The minor ticks are 0.1 eV apart, so the eye can place a value to about 0.05 eV. The orbitals are 3d orbitals of a free Mn²⁺ ion with one shared Hartree–Fock radial function. The repulsion is bare, without the screening present in a solid.

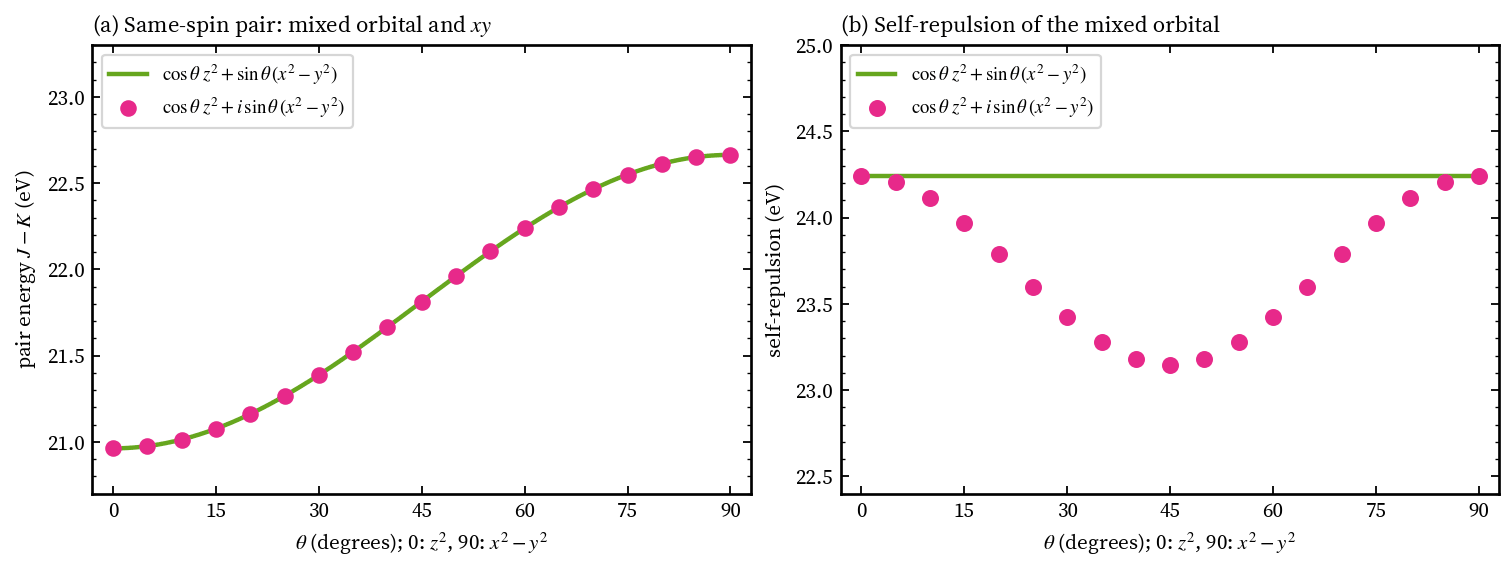

| θ | (a) pair energy, line and dots (eV) | (b) line, real mixture (eV) | (b) dots, complex mixture (eV) |
|---|---|---|---|
| 0° | 20.95 | 24.25 | 24.25 |
| 45° | 21.80 | 24.25 | 23.15 |
| 90° | 22.65 | 24.25 | 24.25 |

At a glance, the panels seem unrelated: the factor $i$ matters in (b) and not in (a). Yet two numbers from (b) predict the left end of (a).

Start with the gap at 45°, $24.25-23.15=1.10$ eV. Call the two mixed orbitals $a$ and $b$. The real mixture has density $\tfrac12(a^2+b^2)+ab$; the factor $i$ removes the $ab$ term. The gap is the self-repulsion of that term, which is the exchange integral $K$ of $z^2$ and $x^2-y^2$.

Now use the flat line. With $U$ its height and $J$ the direct repulsion between $a$ and $b$, the real mixture at 45° has energy $\tfrac12(U+J)+K$. This must equal $U$, so $J=U-2K$ and

$$J-K=U-3K\approx 24.25-3.30=20.95\ \text{eV}.$$

That is the left end of (a), although the pair there is $z^2$ with $xy$. A 45° turn about $z$ carries $x^2-y^2$ into $xy$ and leaves $z^2$ alone, so both pairs have the same energy. The match is closer than the readings guarantee, since tripling the gap also triples its error.

The same rule holds for $x^2-y^2$ with $xy$, the right end of (a). There it gives $K\approx(24.25-22.65)/3\approx0.5$ eV, about half the first value. So the pair energy climbs across (a) as exchange weakens, and $J=U-2K$ adds a second push: direct repulsion grows by twice what exchange loses.